A silicon-like model wafer, 300 µm thick, loses its excess minority carriers only at its two equal faces. Long after a light pulse, the density $n$ keeps the shape of the slowest diffusion mode, a cosine. At the right face, diffusion must supply the surface loss: $-D\,n' = S\,n$, with diffusion coefficient $D$ and surface recombination velocity $S$. The dashed lines continue each profile's tangent at that face; no carriers exist out there.

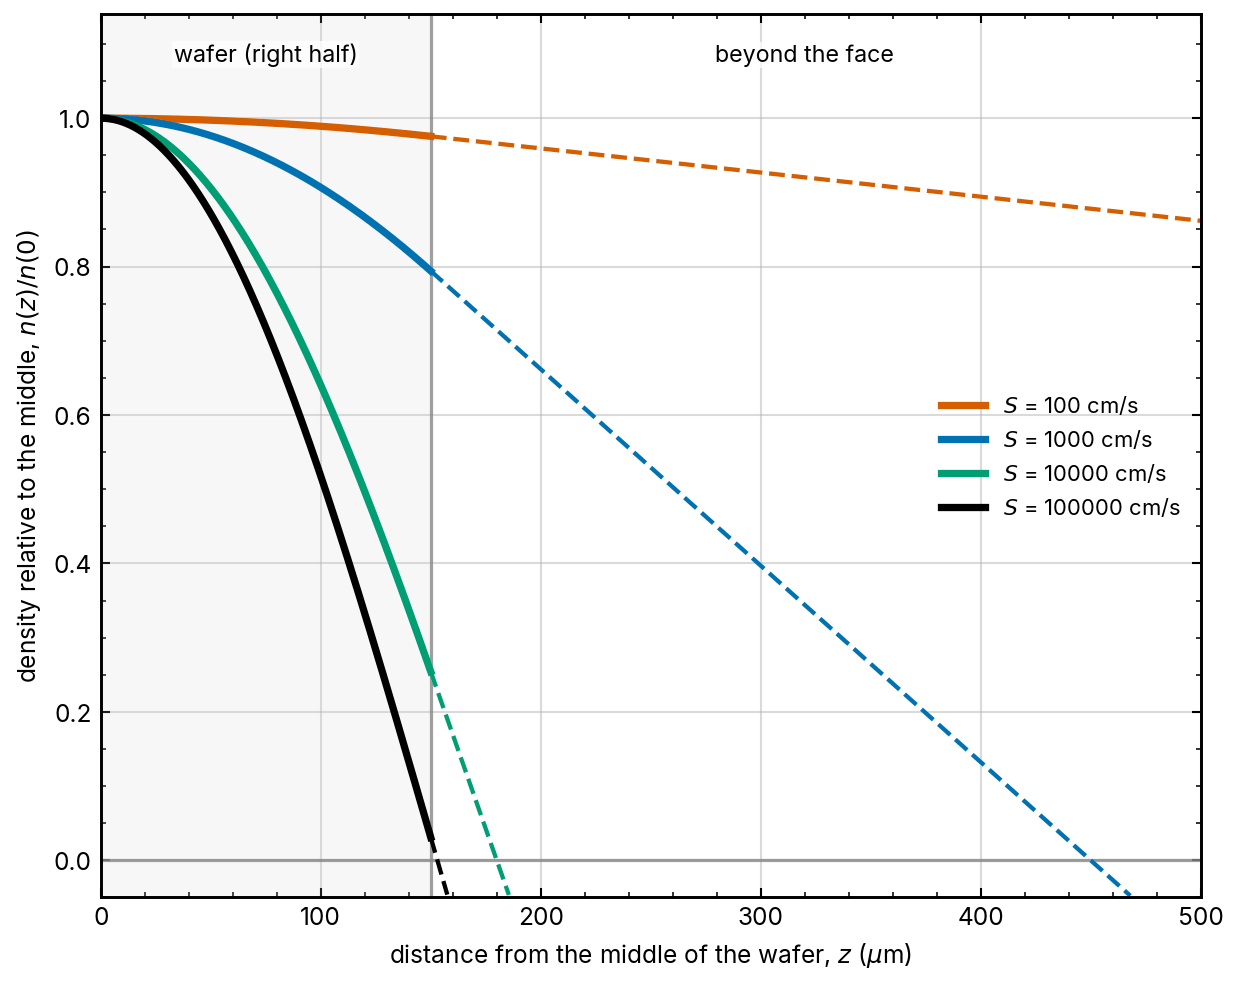

**1. What diffusion coefficient is encoded in the blue dashed line?**

Call the distance from the face to the line's zero $\ell$. The tangent's slope is $-n_s/\ell$, where $n_s$ is the density at the face, so the boundary condition becomes $\ell = D/S$. Read $\ell$, convert it to centimetres and multiply by 1000 cm/s: $D \approx 30$ cm²/s.

**2. For equal densities in the middle, how much more loss does the black case have at the face than the teal one?**

The loss per area is $S n_s$. The solid curves meet the face near 0.03 and 0.25, so the ratio is $10 \times 0.03/0.25 \approx 1.2$. Tenfold $S$ buys only about 20% more loss, because the surface density collapses almost as fast as $S$ grows. Diffusion now sets the supply.

**3. Could each wafer be replaced by a thicker one whose density vanishes where the dashed line does?**

Let that zero lie at $z_0$. A cosine vanishing there has the lifetime

$$\tau = \frac{4z_0^2}{\pi^2 D}.$$

The teal crossing gives about 4.4 µs, against 4.34 µs for the actual mode. The blue crossing gives about 27 µs, against 17.6 µs.

The difference lies in the curvature. For a cosine, $n''$ is proportional to $-n$, so the profile straightens as it nears zero. Teal reaches the face already low, and its tangent nearly follows the continued cosine. Blue is still high and would keep bending down, reaching zero well before its tangent. The replacement therefore always overestimates the lifetime, but becomes accurate when $\ell$ is small compared with the half-thickness.